# Absence of Pulay forces in a plane-wave basis

## 1. Premises

Electrons of mass $m$ move in a periodic cell of volume $\Omega$ with ions at positions $\boldsymbol\tau_I$. Let $\tau$ be one Cartesian component of one $\boldsymbol\tau_I$. A dot denotes the total derivative $d/d\tau$. Inner products are integrals over one cell.

**P1 (cell and basis).** The cell and a finite set of Bloch vectors $\mathbf k$ are fixed. The weights $w_{\mathbf k}$ are fixed and include spin, $\sum_{\mathbf k}w_{\mathbf k}=2$. At each $\mathbf k$ a fixed number of orthonormal orbitals is expanded in a finite set of smooth, linearly independent Bloch functions:

$$\psi_n=\sum_\alpha c_{n\alpha}\,\chi_\alpha ,\qquad \langle\psi_m|\psi_n\rangle=\delta_{mn}. \tag{1}$$

The index $\mathbf k$ is suppressed, and $\sum_n w$ stands for $\sum_{\mathbf k}w_{\mathbf k}\sum_n$. The span of the $\chi_\alpha$ is called $\mathcal B$. Until Section 5 the $\chi_\alpha$ may depend differentiably on $\tau$.

**P2 (energy).** With occupations $f_n$ and density $\rho=\sum_n w f_n|\psi_n|^2$, the energy per cell is

$$E=\sum_n w f_n\langle\psi_n|\hat t+\hat V|\psi_n\rangle+E_{\rm Hxc}[\rho]+E_{\rm ion}. \tag{2}$$

Here $\hat t=-\hbar^2\nabla^2/2m$ and $\hat V=\sum_I\hat V_I$. Each $\hat V_I$ is a Hermitian potential, local or nonlocal, carried rigidly by ion $I$ and its periodic images. The Hartree and exchange-correlation energy $E_{\rm Hxc}$ is a differentiable functional of $\rho$ with no explicit dependence on the positions. The ion-ion (Ewald) energy $E_{\rm ion}$ does not depend on the orbitals. Both $\hat V$ and $E_{\rm ion}$ are differentiable in $\tau$.

**P3 (occupations).** There are two cases.

- (a) The $f_n$ are fixed numbers, and $T=0$.
- (b) Smearing: the $f_n$ vary in $0<f_n<1$ at fixed $T>0$ and fixed electron number $N=\sum_n w f_n$.

The free energy is

$$A=E-TS,\qquad S=k_B\sum_n w\,s(f_n),\qquad s(f)=-f\ln f-(1-f)\ln(1-f). \tag{3}$$

In case (a), $A=E$.

**P4 (stationarity).** At each $\tau$, $A$ is stationary in the coefficients under the orthonormality constraint (1). In case (b) it is also stationary in the occupations at fixed $N$.

**P5 (smooth branch).** The stationary $c_{n\alpha}(\tau)$ and $f_n(\tau)$ are differentiable on the interval of $\tau$ considered.

## 2. Chain rule

The energy depends on $\tau$ explicitly, through the orbitals and through the occupations. The density changes at the rate

$$\dot\rho=\sum_n w\left[\dot f_n|\psi_n|^2+2f_n\,{\rm Re}\,(\dot\psi_n^*\psi_n)\right].$$

By P2, $\dot E_{\rm Hxc}=\int v_{\rm Hxc}\,\dot\rho\,d\mathbf r$ with $v_{\rm Hxc}=\delta E_{\rm Hxc}/\delta\rho$. This has the same form as the terms obtained by differentiating $f_n$ and $\psi_n$ in the first sum of (2). Both are collected by defining

$$\hat H=\hat t+\hat V+v_{\rm Hxc},\qquad \varepsilon_n=\langle\psi_n|\hat H|\psi_n\rangle .$$

Since $\hat H$ is Hermitian, the terms with $\dot\psi_n$ in the bra and in the ket are complex conjugates. Adding the derivative of $-TS$ gives

$$\dot A=\frac{\partial E}{\partial\tau}+2\,{\rm Re}\sum_n w f_n\langle\dot\psi_n|\hat H|\psi_n\rangle+\sum_n w\left[\varepsilon_n-k_BT\,s'(f_n)\right]\dot f_n . \tag{4}$$

The partial derivative is taken at fixed orbitals and occupations. Its negative defines the Hellmann-Feynman force:

$$F^{\rm HF}=-\frac{\partial E}{\partial\tau}=-\sum_n w f_n\Big\langle\psi_n\Big|\frac{\partial\hat V}{\partial\tau}\Big|\psi_n\Big\rangle-\frac{\partial E_{\rm ion}}{\partial\tau}. \tag{5}$$

The second and third terms of (4) are the orbital term and the occupation term.

## 3. Stationarity conditions

Introduce a multiplier matrix $\Lambda$ at each $\mathbf k$ and, in case (b), a multiplier $\mu$:

$$L=A-\sum_{mn}w\,\Lambda_{mn}\left(\langle\psi_n|\psi_m\rangle-\delta_{mn}\right)-\mu\Big(\sum_n wf_n-N\Big).$$

The constraints form a Hermitian matrix, so $\Lambda$ is taken Hermitian and $L$ is real.

**Coefficients.** Varying the real and imaginary parts of $c_{n\alpha}$ is equivalent to varying $c_{n\alpha}$ and $c_{n\alpha}^*$ independently. The condition $\partial L/\partial c_{n\alpha}^*=0$ reads

$$\langle\chi_\alpha|r_n\rangle=0,\qquad r_n\equiv f_n\hat H\psi_n-\sum_m\psi_m\Lambda_{mn}. \tag{6}$$

Thus the residual $r_n$ is orthogonal to $\mathcal B$. Its part outside $\mathcal B$ is not constrained. Projecting $r_n$ on $\psi_m\in\mathcal B$ gives $\Lambda_{mn}=f_n\langle\psi_m|\hat H|\psi_n\rangle$. For orbitals that diagonalise $\hat H$ within $\mathcal B$, the matrix $\Lambda$ is diagonal and

$$r_n=f_n(\hat H-\varepsilon_n)\psi_n .$$

**Occupations, case (b).** The condition $\partial L/\partial f_n=0$ reads

$$\varepsilon_n-k_BT\,s'(f_n)=\mu . \tag{7}$$

With $s'(f)=\ln[(1-f)/f]$ this is the Fermi-Dirac distribution, $f_n=1/(1+e^{(\varepsilon_n-\mu)/k_BT})$.

## 4. The total derivative

**Step 1: the occupation term vanishes.** In case (a), $\dot f_n=0$. In case (b), Eq. (7) turns the term into

$$\mu\sum_n w\dot f_n=\mu\dot N=0 .$$

**Step 2: orthonormality removes the multipliers.** Insert $f_n\hat H\psi_n=r_n+\sum_m\psi_m\Lambda_{mn}$ into the orbital term. At each $\mathbf k$ the part containing $\Lambda$ is

$$\sum_{mn}\left[\Lambda_{mn}\langle\dot\psi_n|\psi_m\rangle+\Lambda_{mn}^*\langle\psi_m|\dot\psi_n\rangle\right]=\sum_{mn}\Lambda_{mn}\frac{d}{d\tau}\langle\psi_n|\psi_m\rangle=0 .$$

The first equality uses $\Lambda_{mn}^*=\Lambda_{nm}$ and exchanges $m$ and $n$ in the second sum. The second holds because (1) is satisfied at every $\tau$. The orbital term is therefore $2\,{\rm Re}\sum_n w\langle\dot\psi_n|r_n\rangle$.

**Step 3: stationarity removes the coefficient derivatives.** Differentiating the expansion (1) splits $\dot\psi_n$ into two parts:

$$\dot\psi_n=\eta_n+\xi_n,\qquad \eta_n=\sum_\alpha\dot c_{n\alpha}\chi_\alpha,\qquad \xi_n=\sum_\alpha c_{n\alpha}\dot\chi_\alpha .$$

Whatever the values of $\dot c_{n\alpha}$, the function $\eta_n$ lies in $\mathcal B$. By (6), $\langle\eta_n|r_n\rangle=0$.

Steps 1 to 3 reduce (4) to

$$-\frac{dA}{d\tau}=F^{\rm HF}+F^{\rm P},\qquad F^{\rm P}=-2\,{\rm Re}\sum_n w\langle\xi_n|r_n\rangle . \tag{8}$$

$F^{\rm P}$ is the **Pulay force**. It is the overlap of two functions: the change of the orbital caused by the motion of the basis, and the residual left by the incompleteness of the basis.

## 5. Plane waves

Take the basis

$$\chi_{\mathbf G}=\Omega^{-1/2}e^{i(\mathbf k+\mathbf G)\cdot\mathbf r},\qquad \frac{\hbar^2|\mathbf k+\mathbf G|^2}{2m}\le E_{\rm cut}, \tag{9}$$

with $\mathbf G$ a reciprocal lattice vector and $E_{\rm cut}$ fixed. By P1, $\Omega$, $\mathbf k$ and $\mathbf G$ do not depend on $\tau$. Hence neither the functions nor the list selected by the cutoff depends on $\tau$. Then $\dot\chi_{\mathbf G}=0$, so $\xi_n=0$ and $F^{\rm P}=0$. Fixed orbitals now mean fixed coefficients, and (8) becomes

$$\boxed{\;-\frac{d(E-TS)}{d\tau}=-\left.\frac{\partial E}{\partial\tau}\right|_{c,f}=F^{\rm HF}\;} \tag{10}$$

The range of validity is P1 to P5 with the basis (9). Four consequences follow.

1. **Any cutoff.** No step used the size of $\mathcal B$ or required $r_n=0$. The Hellmann-Feynman force at a given cutoff is minus the gradient of the free energy at that same cutoff. With fixed occupations it is minus the gradient of $E$.

2. **Work.** Integrating (10) along the branch gives $\int_{\tau_a}^{\tau_b}F^{\rm HF}d\tau=A(\tau_a)-A(\tau_b)$.

3. **Smearing.** Since $E=A+TS$, the slope of $E$ contains an entropy term. By (3) and (7),
$$-\frac{dE}{d\tau}=F^{\rm HF}-T\dot S,\qquad T\dot S=\sum_n w(\varepsilon_n-\mu)\dot f_n . \tag{11}$$

4. **A fixed span suffices.** If every $\dot\chi_\alpha$ lies in $\mathcal B$, so does $\xi_n$, and (6) gives $F^{\rm P}=0$. Multiplying the plane waves by phases $e^{-i\mathbf G\cdot\boldsymbol\tau_I}$ therefore creates no Pulay force.

## 6. The force in momentum space

Let $u_I(\mathbf G,\mathbf G')$ be the matrix of $\hat V_I$ at the given $\mathbf k$ with the ion at the origin. Translating the ion to $\boldsymbol\tau_I$ supplies the factor $e^{-i(\mathbf k+\mathbf G)\cdot\boldsymbol\tau_I}$ from the bra and $e^{i(\mathbf k+\mathbf G')\cdot\boldsymbol\tau_I}$ from the ket:

$$\langle\chi_{\mathbf G}|\hat V_I|\chi_{\mathbf G'}\rangle=e^{-i(\mathbf G-\mathbf G')\cdot\boldsymbol\tau_I}\,u_I(\mathbf G,\mathbf G').$$

The position enters through the phase, whose gradient brings down $-i(\mathbf G-\mathbf G')$. Writing $c_n(\mathbf G)$ for the coefficients, (5) becomes

$$\mathbf F_I=i\sum_n wf_n\sum_{\mathbf G\mathbf G'}(\mathbf G-\mathbf G')\,c_n^*(\mathbf G)\,c_n(\mathbf G')\,e^{-i(\mathbf G-\mathbf G')\cdot\boldsymbol\tau_I}\,u_I(\mathbf G,\mathbf G')-\nabla_IE_{\rm ion}.$$

For a local potential, $u_I=v_I(\mathbf Q)$ is a function of $\mathbf Q=\mathbf G-\mathbf G'$. With the convention $\rho(\mathbf r)=\sum_{\mathbf Q}\rho(\mathbf Q)e^{i\mathbf Q\cdot\mathbf r}$,

$$\Omega\,\rho(\mathbf Q)=\sum_n wf_n\sum_{\mathbf G}c_n^*(\mathbf G)\,c_n(\mathbf G+\mathbf Q), \tag{12}$$

where coefficients outside the cutoff are zero. Grouping the terms of the force by $\mathbf Q$ gives

$$\mathbf F_I=i\Omega\sum_{\mathbf Q}\mathbf Q\,v_I(\mathbf Q)\,e^{-i\mathbf Q\cdot\boldsymbol\tau_I}\rho^*(\mathbf Q)-\nabla_IE_{\rm ion}. \tag{13}$$

The sum is finite, because $\rho(\mathbf Q)$ vanishes unless $\mathbf Q$ is a difference of two basis vectors.

## 7. Illustration: cosine lattice with three plane waves

### Model

Take one dimension, period $\Omega=a$ and $g=2\pi/a$. Set $E_{\rm Hxc}=E_{\rm ion}=0$ and $N=2$, and use the single point $k=0$ with $w=2$. Ion 1 sits at the origin and ion 2 at $\tau$. Each contributes one cosine, with amplitudes $U_1>U_2>0$:

$$V(x)=-2U_1\cos gx-2U_2\cos g(x-\tau)=-We^{igx}-W^*e^{-igx},$$

$$W=U_1+U_2e^{-ig\tau},\qquad |W|^2=U_1^2+U_2^2+2U_1U_2\cos g\tau .$$

The sum is a cosine lattice whose amplitude $2|W|$ depends on $\tau$. In the basis $G=-g,0,g$, with $K=\hbar^2g^2/2m$,

$$H=\begin{pmatrix}K&-W^*&0\\-W&0&-W^*\\0&-W&K\end{pmatrix}.$$

### Eigenstates

The determinant is $\det(H-\varepsilon)=(K-\varepsilon)(\varepsilon^2-K\varepsilon-2|W|^2)$, so

$$\varepsilon_1=\frac K2-R,\qquad\varepsilon_2=K,\qquad\varepsilon_3=\frac K2+R,\qquad R=\sqrt{\frac{K^2}{4}+2|W|^2}.$$

For $n=1,3$ choose $c_n(0)$ real. The outer rows of $H$ and the normalisation, with $2|W|^2=-\varepsilon_n(K-\varepsilon_n)$, give

$$c_n(g)=c_n^*(-g)=\frac{W\,c_n(0)}{K-\varepsilon_n},\qquad c_n(0)^2=\frac{K-\varepsilon_n}{K-2\varepsilon_n}.$$

The remaining eigenvector is $c_2=(W^*,0,-W)/(\sqrt2\,|W|)$.

The basis is incomplete. The potential carries $\psi_1$ into $G=\pm2g$, with components $-Wc_1(g)$ and $-W^*c_1(-g)$. For $f_1=1$ the residual has the norm

$$\|r_1\|=\frac{\sqrt2\,|W|^2c_1(0)}{K-\varepsilon_1}>0 .$$

### Force from the density

The sum over $G$ in (12) at $Q=g$ is $2W/(K-2\varepsilon_n)=\pm W/R$ for $n=1,3$. It is zero for $n=2$. Hence

$$a\,\rho(g)=\frac{2(f_1-f_3)W}{R}.$$

Ion 2 has $v_2(\pm g)=-U_2$. The terms $Q=\pm g$ of (13) are complex conjugates, so

$$F^{\rm HF}=2gU_2\,{\rm Im}\left[e^{-ig\tau}a\rho^*(g)\right]=-\frac{4(f_1-f_3)\,gU_1U_2\sin g\tau}{R}. \tag{14}$$

### Force from the energy

Differentiating $R$ gives

$$\dot R=-\frac{2gU_1U_2\sin g\tau}{R},\qquad(\dot\varepsilon_1,\dot\varepsilon_2,\dot\varepsilon_3)=(-\dot R,\,0,\,\dot R).$$

For the fixed occupations $(1,0,0)$ the energy is $E=2\varepsilon_1$. Then $-\dot E=2\dot R$, which is (14) with $f_1-f_3=1$, although $r_1\ne0$.

With smearing, put $p_n=f_n(1-f_n)$. The Fermi-Dirac form gives $\dot f_n=-p_n(\dot\varepsilon_n-\dot\mu)/k_BT$, and $\dot N=0$ fixes $\dot\mu$. The entropy term of (11) is then

$$T\dot S=-\frac{2}{k_BT}\sum_np_n(\varepsilon_n-\mu)(\dot\varepsilon_n-\dot\mu),\qquad\dot\mu=\frac{\sum_np_n\dot\varepsilon_n}{\sum_np_n}. \tag{15}$$

### A moving subspace for contrast

Keep two combinations of the three plane waves that follow ion 2:

$$\chi_0=a^{-1/2},\qquad\chi_1=(2/a)^{1/2}\cos g(x-\tau).$$

The Hamiltonian has diagonal elements $0$ and $K$ and off-diagonal element $-\sqrt2B$, where $B=U_2+U_1\cos g\tau$. Its lower eigenvalue is $K/2-R'$ with $R'=\sqrt{K^2/4+2B^2}$. The normalised real eigenvector $(b_0,b_1)$ satisfies $b_0b_1=B/(\sqrt2R')$. Put both electrons in this orbital $\psi$.

The density is even about $x=\tau$, while $\partial V/\partial\tau=-2gU_2\sin g(x-\tau)$ is odd. Hence $F^{\rm HF}=0$.

The basis motion gives $\xi=b_1g(2/a)^{1/2}\sin g(x-\tau)$, which is orthogonal to $\chi_0$ and $\chi_1$. The element $\langle\xi|\hat H|\chi_1\rangle$ vanishes on integration, leaving

$$\langle\xi|r\rangle=b_0\langle\xi|V|\chi_0\rangle=\sqrt2\,b_0b_1\,gU_1\sin g\tau .$$

By (8),

$$F^{\rm P}=-\frac{4gU_1B\sin g\tau}{R'} . \tag{16}$$

This equals $-d(K-2R')/d\tau$. In the moving subspace the whole force is the Pulay term.

### Numbers

The assumed model parameters are $a$ = 1 nm, $U_1$ = 0.4 eV and $U_2$ = 0.3 eV, with $m$ the free-electron mass. Place ion 2 at $\tau$ = 0.2 nm. Then $K$ = 1.504 eV, $|W|$ = 0.5694 eV and $R$ = 1.102 eV. The levels are -0.350, 1.504 and 1.854 eV, and $\|r_1\|$ = 0.227 eV.

For smearing take $k_BT$ = 0.3 eV. Solving $f_1+f_2+f_3=1$ gives $\mu$ = 0.534 eV and the occupations 0.9500, 0.0379 and 0.0121.

In the table, the forces on ion 2 come from (14) and (16). The slopes are central differences with step 0.0001 nm, for which the Hamiltonian is diagonalised and $\mu$ is solved again at each displaced position. All entries are in eV/nm.

| Basis and occupations | $F^{\rm HF}$ | $F^{\rm P}$ | $-dA/d\tau$ | $-dE/d\tau$ |
|---|---|---|---|---|
| Three plane waves, fixed | -2.6033 | 0 | -2.6033 | -2.6033 |
| Three plane waves, smeared | -2.4416 | 0 | -2.4416 | -2.9725 |
| Moving subspace, fixed | 0 | -4.2123 | -4.2123 | -4.2123 |

In both plane-wave rows $F^{\rm HF}=-dA/d\tau$, as (10) requires. In the smeared row $-dE/d\tau$ lies below the force by the entropy term of (15), $T\dot S$ = 0.5309 eV/nm. In the last row the basis moves with the ion, and the slope is supplied by $F^{\rm P}$, as (8) requires.

With smearing, $-dE/d\tau$ lies below the Hellmann-Feynman force for all positions of ion 2 between $0$ and $a/2$, and the gap between the two curves is the entropy term $T\dot S$. The figure shows (14) and (11), with $T\dot S$ from (15), for the three plane waves at $U_1$ = 0.4 eV, $U_2$ = 0.3 eV and $k_BT$ = 0.3 eV. For the fixed occupations $(1,0,0)$ there is no entropy term, and a single curve gives both the force and $-dE/d\tau$.

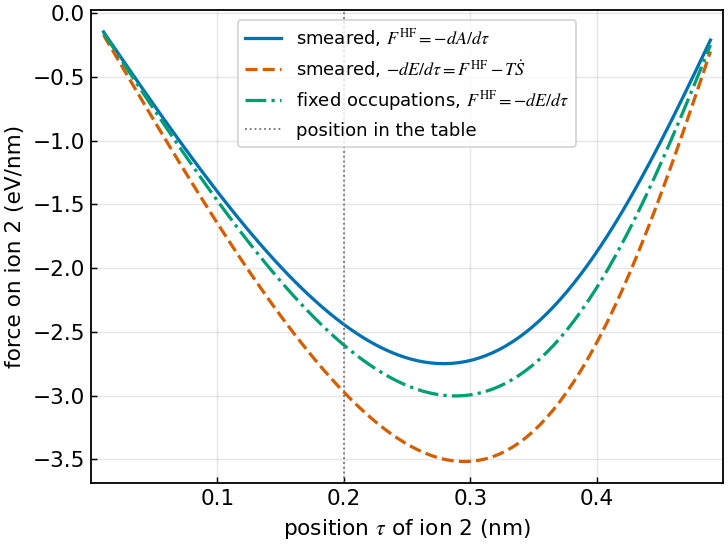

